# Ageing of a phosphate source wafer: the perfect-absorber assumption

## 1. Model and ideal law

A porous source wafer faces a silicon wafer across a gap $L$. The source decomposes at a sharp front and releases phosphorus-oxide vapour. The front leaves a depleted skin of thickness $x(t)$, with $x(0)=0$.

Conventions:

- $J$: molecules per unit area and time, positive from source to silicon.
- $n_0$: releasable molecules per unit volume of intact source.
- $c$: number density of vapour molecules in the gas, including the gas in the pores.
- $D_e$: effective diffusivity of the skin, referred to its full face area, so porosity and tortuosity are inside it.
- $D_g$: diffusivity of the vapour in the carrier gas of the gap.

Premises kept throughout:

- Transport is one-dimensional and isothermal, by diffusion of a dilute vapour.
- The outer face of the source stays in place, so $L$ is fixed.
- The gas at the front has the equilibrium density $c_{eq}$.
- Vapour stored in skin and gap is neglected, so one flux $J$ crosses both.

Let $c_s$ be the density at the outer face of the skin and $c_w$ the density at the silicon. Then

$$J=\frac{D_e\,(c_{eq}-c_s)}{x},\qquad J=\frac{D_g\,(c_s-c_w)}{L}.$$

These are two equations for three unknowns, $J$, $c_s$ and $c_w$. The ideal law closes them with

$$c_w=0 .$$

Adding the two density drops gives $J=c_{eq}/(x/D_e+L/D_g)$. Each molecule delivered comes from the front, so $n_0\,dx/dt=J$. Integration from $x(0)=0$ yields

$$\frac{x^2}{2D_e}+\frac{xL}{D_g}=\frac{c_{eq}\,t}{n_0}.$$

While $x/D_e\ll L/D_g$, the flux is nearly constant at $c_{eq}D_g/L$. Once $x/D_e\gg L/D_g$, it falls as $t^{-1/2}$.

## 2. Where the assumption enters

The assumption under study is $c_w=0$: the silicon takes up vapour without needing any vapour density at its surface. It enters once, as the third equation.

Replace it by linear uptake with a finite surface velocity $k$, constant in time, and no re-emission:

$$J=k\,c_w .$$

The three density drops are now $Jx/D_e$, $JL/D_g$ and $J/k$. They add up to $c_{eq}$, so

$$J=\frac{c_{eq}}{\dfrac{x}{D_e}+\dfrac{L}{D_g}+\dfrac1k}.$$

The ideal law is the limit $k\to\infty$. Since $L/D_g+1/k=(L+\ell)/D_g$ with

$$\ell=\frac{D_g}{k},$$

finite uptake acts as an added gap length $\ell$. The front law becomes

$$\frac{x^2}{2D_e}+x\left(\frac{L}{D_g}+\frac1k\right)=\frac{c_{eq}\,t}{n_0}.$$

The quadratic term is unchanged; the linear term grows.

## 3. First correction

### Scaled form

Measure the skin and surface resistances against the gap resistance $L/D_g$:

$$\xi=\frac{xD_g}{D_eL},\qquad \delta=\frac{D_g}{kL}=\frac{\ell}{L},\qquad \theta=\frac{c_{eq}D_g^2\,t}{n_0D_eL^2},\qquad j=\frac{JL}{c_{eq}D_g}.$$

The front equation and its integral are

$$\frac{d\xi}{d\theta}=j=\frac{1}{1+\delta+\xi},\qquad \frac{\xi^2}{2}+(1+\delta)\,\xi=\theta .$$

The root that starts at zero gives

$$\xi=-(1+\delta)+\sqrt{(1+\delta)^2+2\theta},\qquad j=\frac{1}{\sqrt{(1+\delta)^2+2\theta}} .$$

### Depth at fixed time

Write $\xi=\xi_0+\delta\,\xi_1+\dots$, where $\xi_0=-1+\sqrt{1+2\theta}$ is the ideal depth. The terms of first order in $\delta$ obey

$$\xi_0\xi_1+\xi_1+\xi_0=0\quad\Rightarrow\quad \xi_1=-\frac{\xi_0}{1+\xi_0}.$$

In dimensional form, with $x_0$ the ideal depth at the same time,

$$x\simeq x_0\left[1-\frac{1/k}{x_0/D_e+L/D_g}\right].$$

The bracket also corrects the delivered dose, because that dose is $n_0x$. The relative correction is the surface resistance divided by the ideal total resistance.

### Flux at fixed time

Two effects compete at first order:

1. The added resistance lowers the flux by the fraction $\delta/(1+\xi_0)$.
2. The source has been consumed more slowly, so its skin is thinner. This raises the flux by the fraction $-\delta\,\xi_1/(1+\xi_0)=\delta\,\xi_0/(1+\xi_0)^2$.

Their sum, with $(1+\xi_0)^2=1+2\theta$, is

$$\boxed{\;\frac{J}{J_{ideal}}=1-\frac{\delta}{1+2\theta}+O(\delta^2)\;}$$

The next term of the expansion is $+\delta^2(1-\theta)/(1+2\theta)^2$. It reduces the deficit as long as $\theta<1$.

Limits of the boxed result:

- **Thin skin**, $\theta\to0$: the deficit is $\delta$. There is no skin to compensate.
- **Thick skin**, $\theta\to\infty$: the deficit tends to zero as $1/t$. The flux approaches $\sqrt{c_{eq}n_0D_e/(2t)}$, which contains neither $k$ nor $L$.

The parabolic regime therefore forgives the assumption, and the linear regime does not.

Scaled time $\theta$ is varied in the plot of the flux deficit $1-J/J_{ideal}$, with $\delta$ held fixed at 0.1 or 0.5. Each deficit is nearly level at small $\theta$ and falls towards zero at large $\theta$. The first-order result stays close to the full formula for the smaller $\delta$, but clearly overstates the early deficit for the larger one.

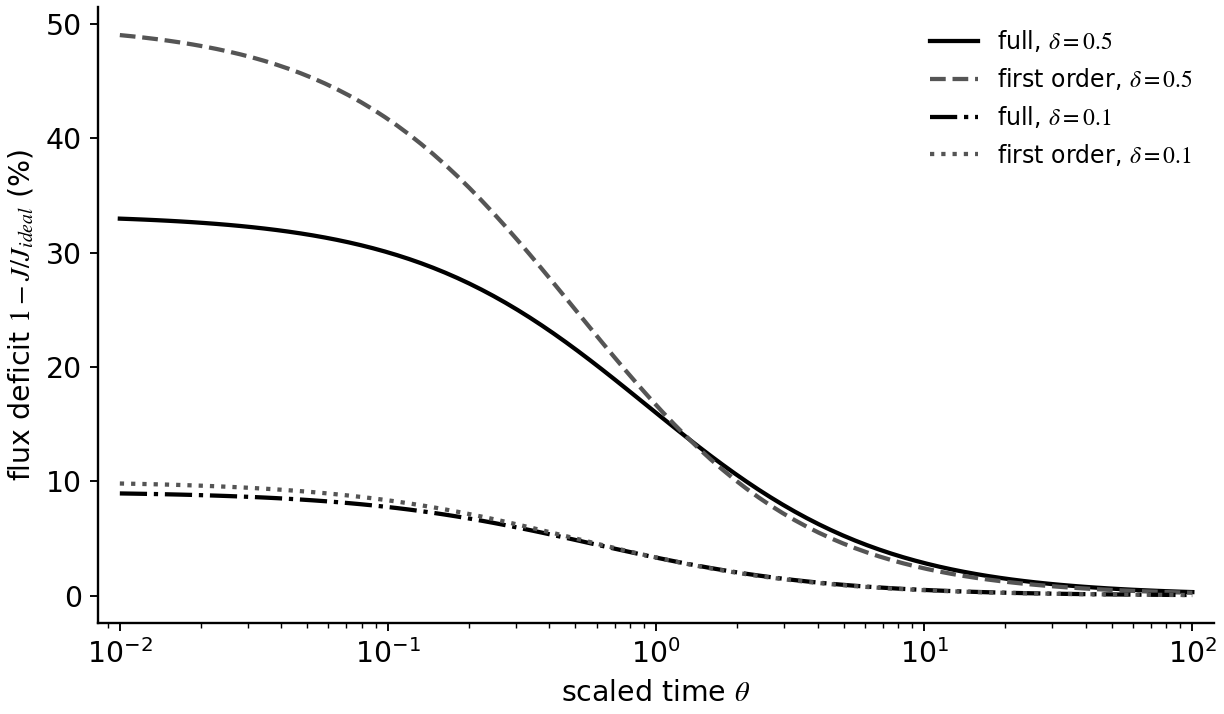

### Life

Let the releasable layer have thickness $w$. Setting $x=w$ in the front law gives the life

$$t_w=\frac{n_0w}{c_{eq}}\left(\frac{L}{D_g}+\frac{w}{2D_e}+\frac1k\right).$$

The extension due to finite uptake is $\Delta t=n_0w/(c_{eq}k)$, with no truncation in $\delta$. Relative to the ideal life it is $\delta/(1+\xi_w/2)$, where $\xi_w=wD_g/(D_eL)$.

The factor in brackets also ranks the corrections to a purely linear law. Surface uptake outweighs the skin in the life when

$$\frac1k>\frac{w}{2D_e}.$$

At fixed $w$ and $k$, a skin with a larger $D_e$ meets this condition more easily.

## 4. Size for a gap-dominated source

Take a model source whose gap resistance dominates until exhaustion. All values in this table are assumed.

| Quantity | Assumed value |
|---|---|
| gap $L$ | 5 mm |
| releasable layer $w$ | 0.2 mm |
| gap diffusivity $D_g$ | 2 cm²/s |
| skin diffusivity $D_e$ | 1 cm²/s |
| uptake velocity $k$ | 40 cm/s |
| releasable density $n_0$ | 5 × 10²¹ cm⁻³ |
| equilibrium density $c_{eq}$ | 10¹⁴ cm⁻³ |

**Is the gap dominant?** At exhaustion the skin-to-gap ratio is $\xi_w=$ 0.0800, below one tenth. The skin grows monotonically, so the ratio is smaller at all earlier times.

**Size of the dropped resistance.** The added gap length is $\ell=$ 0.500 mm, hence $\delta=$ 0.100. This exceeds $\xi_w$: the surface resistance left out of the ideal law is larger than the skin resistance kept in it.

**Density at the silicon.** From $c_w=J/k$,

$$\frac{c_w}{c_{eq}}=\frac{\delta}{1+\delta+\xi}.$$

This is 9.09 % for the fresh source and 8.47 % at exhaustion, where the ideal law sets zero.

**Flux deficit.** Compare the ideal source and the source with finite uptake at equal times, up to the moment when the ideal source is exhausted. That moment is $\theta_w=\xi_w+\xi_w^2/2=$ 0.0832.

| Time | Deficit, first order (%) | Deficit, full formula (%) |
|---|---|---|
| start | 10 | 9.09 |
| half the ideal life | 9.23 | 8.48 |
| end of the ideal life | 8.57 | 7.94 |

The first-order deficit is the larger one in each row. This agrees with the sign of the second-order term, since $\theta_w<1$.

At the end of the ideal life, the source with finite uptake still holds 8.50 % of its releasable layer.

**Life.** The three terms of $t_w$ are:

- gap: 69.4 h
- skin: 2.78 h
- surface uptake: 6.94 h

Finite uptake lengthens the ideal life by 9.62 %. Its term is 2.50 times the skin term.

**Level against shape.** Between start and exhaustion the flux falls by the fraction $\xi_w/(1+\delta+\xi_w)$, which is 6.78 %. With $\delta=0$ the fall would be 7.41 %. In this model, finite uptake changes the level of the flux by more than it changes the fall over the life.

**No parabolic stage.** The $t^{-1/2}$ law requires $2\theta\gg(1+\delta)^2$. At exhaustion with finite uptake, the ratio $2\theta/(1+\delta)^2$ is 0.151. The source is spent before the regime that would remove the correction.

## 5. Separating the surface from the gap

At fixed $L$, the flux depends on $D_g$ and $k$ through the sum $L/D_g+1/k$. A flux record at one gap therefore cannot separate the two. Two gaps can.

For fresh sources, $x=0$ and

$$J=\frac{c_{eq}D_g}{L+\ell}.$$

Let $q=J(L_1)/J(L_2)$ with $L_1<L_2$ and the same $c_{eq}$, $D_g$ and $k$. Then

$$q=\frac{L_2+\ell}{L_1+\ell}\quad\Rightarrow\quad \ell=\frac{L_2-qL_1}{q-1}.$$

A perfect absorber gives $q=L_2/L_1$. Finite uptake gives a smaller $q$.

**Exercise.** Made-up readings: $L_1=$ 3 mm, $L_2=$ 8 mm, $q=$ 2.4. Find $\ell$ and its error for a relative error of 1 % in $q$.

**Solution.** The perfect absorber would give $q=$ 2.67. The reading is lower and yields $\ell=$ 0.571 mm. Differentiation gives

$$\frac{d\ell}{dq}=-\frac{L_2-L_1}{(q-1)^2}.$$

To first order, the stated error in $q$ shifts $\ell$ by 0.0612 mm, or 10.7 % of its value. The flux ratio must therefore be known more precisely, in relative terms, than the $\ell$ drawn from it.

## 6. Summary

- The assumption is the boundary condition $c_w=0$.
- Dropping it replaces $L$ by $L+D_g/k$ in the linear term.
- The first flux correction at fixed time is $-\delta/(1+2\theta)$, with $\delta=D_g/(kL)$.
- For the gap-dominated model source, the full deficit runs from 9.09 % at the start to 7.94 % at the end of the ideal life.